Dear colleague,

When you raise the collector current of a self-heating bipolar transistor at fixed collector--emitter voltage, the base--emitter voltage of the model below either rises throughout or passes through a maximum. That maximum is the electrothermal turning point. I derive its position and the condition for its existence in a chain of problems, the last of which treats a silicon-on-insulator transistor with a thermal resistance of 10000~K/W.

My premises are these. The transistor is an npn device in the forward-active mode, with no Early effect, avalanche multiplication or high injection. The currents $I_C$ and $I_B$ flow into it and $I_E$ flows out, and all three are positive. The voltages $V_{BE}$ and $V_{CE}$ are those at the terminals. The current gain $\beta=I_C/I_B$, the emitter resistance $R_E$, the base resistance $R_B$ and the thermal resistance $R_{th}$ are constants, and there is no collector resistance. The device has a single temperature $T$, its surroundings are at $T_0$, and $\theta=T-T_0$ is the temperature rise. With Boltzmann's constant $k$ and the elementary charge $q$, I write $V_T=kT/q$ and $V_{T0}=kT_0/q$.

\subsection*{Problem 1. The junction voltage at a given current}

Let the voltage $V_j$ across the internal base--emitter junction set the collector current through
\begin{equation}\label{eq:ic}
I_C=I_S(T)\,e^{V_j/V_T},\qquad
I_S(T)=I_{S0}\left(\frac{T}{T_0}\right)^{m}
\exp\left(\frac{V_g}{V_{T0}}-\frac{V_g}{V_T}\right).
\end{equation}
Here $I_{S0}$ is the saturation current at $T_0$, the exponent $m>1$ is a constant, and $qV_g$ is a band gap taken to be independent of temperature. Find $V_j$ as a function of $I_C$ and $T$, and reduce it to a law linear in $\theta$.

\emph{Solution.} Take the logarithm of \eqref{eq:ic}, multiply by $V_T$ and use $V_T/V_{T0}=T/T_0$:
\begin{equation}\label{eq:vj}
V_j=V_T\ln\frac{I_C}{I_{S0}}-mV_T\ln\frac{T}{T_0}-V_g\left(\frac{T}{T_0}-1\right).
\end{equation}
At $T=T_0$ this is $V_0=V_{T0}\ln(I_C/I_{S0})$. I define the temperature coefficient with a minus sign, so that it is positive when heating lowers the voltage needed for a given current:
\begin{equation}\label{eq:phi0}
\phi_0(I_C)=-\left.\frac{\partial V_j}{\partial T}\right|_{I_C,\,T=T_0}
=\frac{V_g+mV_{T0}-V_0}{T_0}.
\end{equation}
It is positive for $V_0<V_g+mV_{T0}$. With $u=\theta/T_0$, equation \eqref{eq:vj} can be rearranged as
\begin{equation}
V_j=V_0-\phi_0\theta-mV_{T0}\,g(u),\qquad g(u)=(1+u)\ln(1+u)-u.
\end{equation}
Since $g(0)=g'(0)=0$ and $g''=1/(1+u)$, we have $0\le g\le u^2/2$ for $u\ge0$, so the last term is of second order in the temperature rise.

The compact model makes two simplifications. It drops the term in $g$, and it freezes the coefficient at a reference current $I_r$, so that $\phi=\phi_0(I_r)$ is a constant, which I take to be positive. The result is
\begin{equation}\label{eq:lin}
V_j=V_{T0}\ln\frac{I_C}{I_{S0}}-\phi\,\theta .
\end{equation}
The prefactor of the logarithm is $V_{T0}$ and not $V_T$, because the temperature dependence of $V_T$ is already contained in $\phi$. Problem 8 undoes both simplifications.

\subsection*{Problem 2. The resistance seen from the input}

Express the terminal voltage $V_{BE}$ through $V_j$ and $I_C$.

\emph{Solution.} The base current $I_B=I_C/\beta$ flows through $R_B$, and the emitter current $I_E=I_C(1+1/\beta)$ flows through $R_E$. Kirchhoff's voltage law for the input loop gives $V_{BE}=V_j+R_BI_B+R_EI_E$. Both drops are proportional to $I_C$, so
\begin{equation}\label{eq:rt}
V_{BE}=V_j+R_TI_C,\qquad R_T=R_E+\frac{R_E+R_B}{\beta}.
\end{equation}
I call $R_T$ the total input-referred resistance. A resistance that you add in the emitter lead enters it with the weight $1+1/\beta$, and one in the base lead with the weight $1/\beta$.

\subsection*{Problem 3. Closing the thermal loop}

Find the steady-state relation between $V_{BE}$ and $I_C$ when the device is heated by its own dissipation.

\emph{Solution.} The power delivered through the terminals is $V_{CE}I_C+V_{BE}I_B$. The ratio of the second term to the first is $V_{BE}/(\beta V_{CE})$. As a further premise I keep the first term and drop the second; Problem 9 evaluates the ratio. In the steady state the heat flow $\theta/R_{th}$ to the surroundings equals the dissipated power, whence
\begin{equation}\label{eq:heat}
\theta=R_{th}V_{CE}I_C .
\end{equation}
Inserting \eqref{eq:heat} into \eqref{eq:lin}, and the result into \eqref{eq:rt}, gives the steady-state characteristic
\begin{equation}\label{eq:char}
V_{BE}=V_{T0}\ln\frac{I_C}{I_{S0}}+R_TI_C-\phi R_{th}V_{CE}I_C .
\end{equation}
At fixed $V_{CE}$, self-heating therefore acts as a negative resistance $-\phi R_{th}V_{CE}$ in series with $R_T$. The units agree, since the product of V/K, K/W and V is V/A. I abbreviate the net effect by
\begin{equation}\label{eq:a}
a=\phi R_{th}V_{CE}-R_T ,
\end{equation}
so that the characteristic reads $V_{BE}=V_{T0}\ln(I_C/I_{S0})-aI_C$.

\subsection*{Problem 4. The turning point}

At fixed $V_{CE}$, find where $dV_{BE}/dI_C$ vanishes and when such a point exists. Give the voltage and the temperature rise there.

\emph{Solution.} Differentiating \eqref{eq:char} with $\phi$ and $R_T$ constant gives
\begin{equation}\label{eq:slope}
\frac{dV_{BE}}{dI_C}=\frac{V_{T0}}{I_C}+R_T-\phi R_{th}V_{CE},\qquad
\frac{d^2V_{BE}}{dI_C^2}=-\frac{V_{T0}}{I_C^2}.
\end{equation}
The slope falls strictly with the current, from $+\infty$ at small current towards $-a$ at large current. It has a zero if $a>0$, and then just one, at
\begin{equation}\label{eq:turn}
\boxed{\,I_C^*=\frac{V_{T0}}{\phi R_{th}V_{CE}-R_T}\,}
\end{equation}
Because the second derivative is negative, this point is a maximum of $V_{BE}$.

If $\phi R_{th}V_{CE}\le R_T$, the slope is at least $V_{T0}/I_C$ at every current, and no turning point exists. In the case of equality the ohmic and thermal terms cancel, and \eqref{eq:char} is the ideal exponential law at $T_0$, although the device is hot. The boundary between the two regimes is the collector voltage
\begin{equation}\label{eq:vc}
V_c=\frac{R_T}{\phi R_{th}} ,
\end{equation}
and $I_C^*$ diverges as $V_{CE}$ approaches $V_c$ from above.

At the turning point $aI_C^*=V_{T0}$. Equations \eqref{eq:char} and \eqref{eq:heat} then give
\begin{equation}\label{eq:peak}
V_{BE}^*=V_{T0}\left(\ln\frac{I_C^*}{I_{S0}}-1\right),\qquad
\theta^*=\frac{V_{T0}/\phi}{1-V_c/V_{CE}} .
\end{equation}
For $R_T=0$ the rise is $V_{T0}/\phi$, whatever the thermal resistance and the collector voltage. A positive $R_T$ moves the turning point to a higher current and a higher temperature.

\subsection*{Problem 5. The two branches}

For $a>0$, find the steady currents that belong to a prescribed $V_{BE}$, and determine how sharply a voltage reading locates the maximum.

\emph{Solution.} Introduce $x=I_C/I_C^*$ and $v=(V_{BE}-V_{BE}^*)/V_{T0}$. Subtract the first of equations \eqref{eq:peak} from \eqref{eq:char} and use $aI_C=V_{T0}x$:
\begin{equation}\label{eq:scaled}
v=\ln x-x+1 .
\end{equation}
No device parameter remains, so your curves for different $V_{CE}>V_c$ coincide in these variables if they obey the model. The right side is zero at $x=1$, is negative elsewhere, and tends to $-\infty$ both for $x\to0$ and for $x\to\infty$. There are thus two steady currents for $V_{BE}<V_{BE}^*$, one at $V_{BE}^*$ and none above it.

To write them out, exponentiate \eqref{eq:scaled} to obtain $-xe^{-x}=-e^{v-1}$. The Lambert function is defined by $We^W=z$, and for $-1/e<z<0$ it has the two real branches $W_0>-1$ and $W_{-1}<-1$. Hence
\begin{equation}\label{eq:branches}
x_-=-W_0\left(-e^{v-1}\right)<1,\qquad x_+=-W_{-1}\left(-e^{v-1}\right)>1 .
\end{equation}
Near the maximum, \eqref{eq:scaled} gives $v=-(x-1)^2/2$ to leading order in $x-1$. If you resolve voltages to $\delta V$, the currents whose voltage lies within $\delta V$ of the peak fill, to this order, the window
\begin{equation}\label{eq:window}
\frac{|I_C-I_C^*|}{I_C^*}\le\sqrt{\frac{2\,\delta V}{V_{T0}}} .
\end{equation}
To halve this window you need a resolution four times finer.

\subsection*{Problem 6. Stability of the branches}

Give the device a constant heat capacity $C_{th}$, and let the currents follow the temperature instantaneously. Decide which steady states are stable when you hold $V_{BE}$ fixed, and which when you hold the emitter current fixed, with $V_{CE}$ constant in both cases.

\emph{Solution.} With $\tau=R_{th}C_{th}$, the heat balance is
\begin{equation}\label{eq:dyn}
\tau\frac{d\theta}{dt}=R_{th}V_{CE}I_C-\theta .
\end{equation}
Equations \eqref{eq:lin} and \eqref{eq:rt} hold at each instant. At fixed $V_{BE}$ they tie a small change of current to a small change of temperature by $(V_{T0}/I_C+R_T)\,\delta I_C=\phi\,\delta\theta$. Linearising \eqref{eq:dyn} about a steady state gives
\begin{equation}\label{eq:loop}
\tau\frac{d\,\delta\theta}{dt}=(L-1)\,\delta\theta,\qquad
L=\frac{\phi R_{th}V_{CE}I_C}{V_{T0}+R_TI_C}.
\end{equation}
The number $L$ is the gain of the loop that leads from temperature to current, to power and back to temperature. A disturbance decays for $L<1$ and grows for $L>1$. The slope \eqref{eq:slope} factorises as
\begin{equation}
\frac{dV_{BE}}{dI_C}=\left(\frac{V_{T0}}{I_C}+R_T\right)(1-L),
\end{equation}
so the turning point is the state with $L=1$. Under voltage drive the lower branch $x_-$ is stable and the upper branch $x_+$ is unstable. For $a\le0$ the slope is positive at every current, and every steady state is stable.

To see what happens above the peak, denote the right side of \eqref{eq:char} by $V_s(I_C)$. Eliminating $\theta$ from the right side of \eqref{eq:dyn} with \eqref{eq:lin} and \eqref{eq:rt} gives
\begin{equation}
\tau\frac{d\theta}{dt}=\frac{V_{BE}-V_s(I_C)}{\phi}.
\end{equation}
If you apply $V_{BE}>V_{BE}^*$, the temperature climbs at a rate of at least $(V_{BE}-V_{BE}^*)/(\phi\tau)$, and in this model it grows without bound. This is thermal runaway.

If you fix the emitter current instead, the constant gain fixes $I_C$ as well. The power in \eqref{eq:dyn} is then constant, and a disturbance decays as $e^{-t/\tau}$ on either branch. Current drive therefore lets you trace the whole characteristic, through the maximum.

\subsection*{Problem 7. Extracting the parameters}

Show how to obtain $R_{th}$ and $R_T$ from measured turning points.

\emph{Solution.} The two resistances enter \eqref{eq:char} through the single combination $a$, so a curve at one collector voltage cannot separate them. Their separation rests on the dependence of $a$ on $V_{CE}$. The reciprocal of \eqref{eq:turn} is
\begin{equation}
\frac{V_{T0}}{I_C^*}=\phi R_{th}V_{CE}-R_T .
\end{equation}
If you plot the left side against $V_{CE}$, you obtain a straight line with slope $\phi R_{th}$ and intercept $-R_T$, which crosses zero at $V_c$. Two turning currents $I_1^*$ and $I_2^*$, taken at collector voltages $V_1$ and $V_2$, determine the line:
\begin{equation}\label{eq:extract}
\phi R_{th}=V_{T0}\,\frac{1/I_2^*-1/I_1^*}{V_2-V_1},\qquad
R_T=V_{T0}\,\frac{V_1/I_2^*-V_2/I_1^*}{V_2-V_1}.
\end{equation}
To split the product $\phi R_{th}$ you need one more measurement. Warm the surroundings by $\delta T$ at fixed $I_C$ and $V_{CE}$, keeping $T_0$ as the reference temperature in \eqref{eq:lin}. The power is unchanged, so the device also warms by $\delta T$, and $V_{BE}$ changes by $-\phi\,\delta T$. This gives $\phi$ and hence $R_{th}$.

\subsection*{Problem 8. What the constant coefficient leaves out}

Find the turning point when the junction obeys \eqref{eq:vj} in place of \eqref{eq:lin}, with \eqref{eq:rt} and \eqref{eq:heat} unchanged.

\emph{Solution.} Now $T=T_0+R_{th}V_{CE}I_C$ is to be inserted into \eqref{eq:vj}. The partial derivatives of that equation are $\partial V_j/\partial I_C=V_T/I_C$ and $\partial V_j/\partial T=-\phi_0(I_C)-m(k/q)\ln(T/T_0)$. Moreover $V_T/I_C=V_{T0}/I_C+(k/q)R_{th}V_{CE}$, and \eqref{eq:phi0} gives $\phi_0(I_C)=\phi-(k/q)\ln(I_C/I_r)$. The chain rule then yields
\begin{equation}\label{eq:full}
\frac{dV_{BE}}{dI_C}=\frac{V_{T0}}{I_C}+R_T-\phi_{\rm eff}R_{th}V_{CE},
\end{equation}
with the current-dependent coefficient
\begin{equation}\label{eq:eff}
\phi_{\rm eff}=\phi-\frac{k}{q}\left(1+\ln\frac{I_C}{I_r}-m\ln\frac{T}{T_0}\right).
\end{equation}
A second differentiation, with $u=R_{th}V_{CE}I_C/T_0$, gives
\begin{equation}
\frac{d^2V_{BE}}{dI_C^2}=-\frac{V_{T0}}{I_C^2}\,\frac{1+(m-1)u^2}{1+u},
\end{equation}
which is negative for $m>1$. The slope \eqref{eq:full} thus falls strictly, starting from $+\infty$. At large current $\phi_{\rm eff}$ grows as $(m-1)(k/q)\ln I_C$, so the expression \eqref{eq:full} tends to $-\infty$ and formally has a single zero $I_C^\dagger$ for each positive $V_{CE}$. This zero is a turning point of the transistor provided that the state there is forward active, as the premises require.

The current $I_C^\dagger$ satisfies \eqref{eq:turn} with $\phi$ replaced by $\phi_{\rm eff}(I_C^\dagger)$, which makes that equation implicit. For $V_{CE}>V_c$ it exceeds $I_C^*$ when $\phi_{\rm eff}(I_C^\dagger)<\phi$.

\subsection*{Problem 9. The silicon-on-insulator transistor}

Take $R_{th}=10000$~K/W and $T_0=300$~K. For $qV_g$ use the band gap of silicon at this temperature, 1.12~eV (compiled value, Wing 2021), held constant as in Problem 1. The remaining parameters are assumed, so the results are those of a model transistor: $I_{S0}=10^{-17}$~A, $m=3$, $\beta=100$, $R_E=10\,\Omega$, $R_B=300\,\Omega$ and $I_r=1$~mA.

(a) Find the threshold $V_c$, and the turning points at collector voltages of 1, 2, 3 and 4~V where they exist.

(b) At $V_{CE}=3$~V, find the steady states 5~mV below the peak, and the window for a resolution of 0.1~mV.

(c) Find the added emitter resistance that removes the turning point up to $V_{CE}=4$~V.

(d) Compare with Problem 8, and find the effect on the extraction of Problem 7.

\emph{Solution.} (a) The thermal voltage is $V_{T0}=25.9$~mV, and at the reference current $V_0=0.833$~V. Equations \eqref{eq:phi0} and \eqref{eq:rt} give $\phi=1.21$~mV/K and $R_T=13.1\,\Omega$. Each volt on the collector contributes a negative resistance of magnitude $12.1\,\Omega$, and \eqref{eq:vc} gives
\begin{equation}
V_c=1.08\ \mathrm{V}.
\end{equation}
The collector voltage of 1~V lies below this threshold, so the compact model has no turning point there. For the other three voltages, equations \eqref{eq:a}, \eqref{eq:turn} and \eqref{eq:peak} give the following values; the last column is the zero of \eqref{eq:full}, used in part (d).

\begin{center}
\begin{tabular}{cccccc}
$V_{CE}$ (V) & $a$ ($\Omega$) & $I_C^*$ (mA) & $V_{BE}^*$ (V) & $\theta^*$ (K) & $I_C^\dagger$ (mA)\\
\hline
2 & 11.2 & 2.31 & 0.829 & 46.3 & 3.04\\
3 & 23.3 & 1.11 & 0.810 & 33.3 & 1.22\\
4 & 35.5 & 0.729 & 0.799 & 29.2 & 0.761
\end{tabular}
\end{center}

As the collector voltage rises, the turning point moves to a lower current and a lower base--emitter voltage, and $\theta^*$ falls towards $V_{T0}/\phi=21.3$~K. In each row $V_{BE}^*<V_{CE}$, so the collector junction is reverse biased, as the premises require. The base power dropped in Problem 3 is largest, relative to the collector power, in the first row, where the ratio is 0.41\%.

The base--emitter voltage rises throughout at $V_{CE}=1$~V, below the threshold $V_c$, but passes through a maximum at 2, 3 and 4~V. The curves show the characteristic \eqref{eq:char} on a logarithmic current axis, with $R_{th}=10000$~K/W, $R_T=13.1\,\Omega$ and $\phi=1.21$~mV/K held fixed. The straight line that crosses the three curves at their maxima is the first of equations \eqref{eq:peak}.

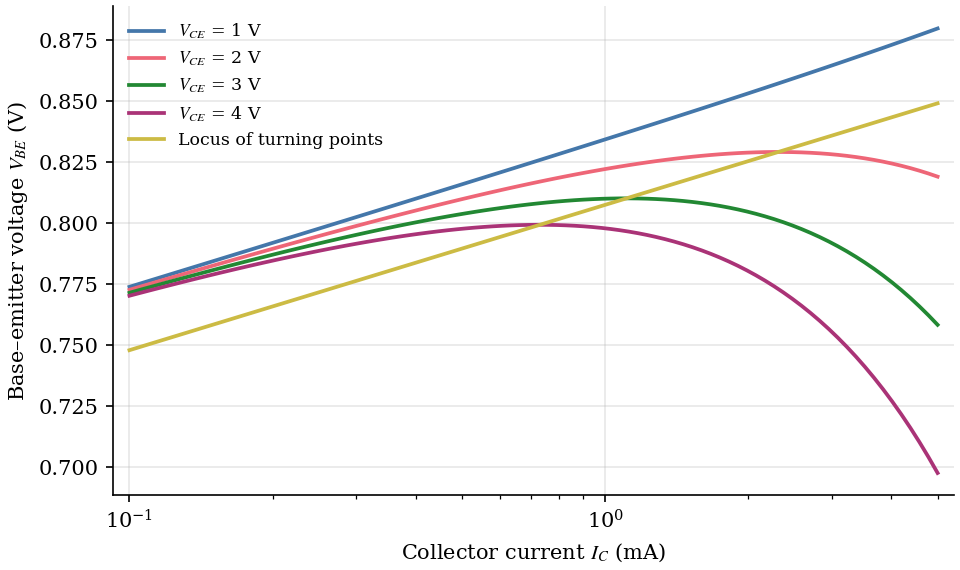

(b) Here $v=-0.193$, and \eqref{eq:branches} gives the currents 0.554~mA and 1.95~mA. Their loop gains, from \eqref{eq:loop}, are 0.609 and 1.38. Under voltage drive the first state is stable and the second is not; current drive holds the second. By \eqref{eq:window}, the stated resolution locates the maximum to about 8.8\% of $I_C^*$ on either side.

(c) Let the added resistance $R_x$ lie inside the terminals and share the device temperature, so that \eqref{eq:heat} is unchanged. By \eqref{eq:rt} it raises $R_T$ by $R_x(1+1/\beta)$. Since $a$ increases with $V_{CE}$, it suffices to make $a\le0$ at the highest collector voltage:
\begin{equation}
R_x\ge\frac{\phi R_{th}V_{CE}-R_T}{1+1/\beta}=35.1\ \Omega .
\end{equation}

(d) In each row $I_C^\dagger$ exceeds $I_C^*$. From the first row to the last, the excess is 32\%, 10\% and 4.4\%. Suppose that your device follows the law of Problem 8 and that you insert its turning currents from the first and last rows into \eqref{eq:extract}, with the value of $\phi$ from part (a). You then obtain a thermal resistance of 10.5~K/mW, too high by 4.9\%, and an input-referred resistance of $17.0\,\Omega$, too high by 30\%. For this model transistor and these two collector voltages, the constant-$\phi$ formula \eqref{eq:turn} thus returns $R_{th}$ to you with a smaller relative error than $R_T$.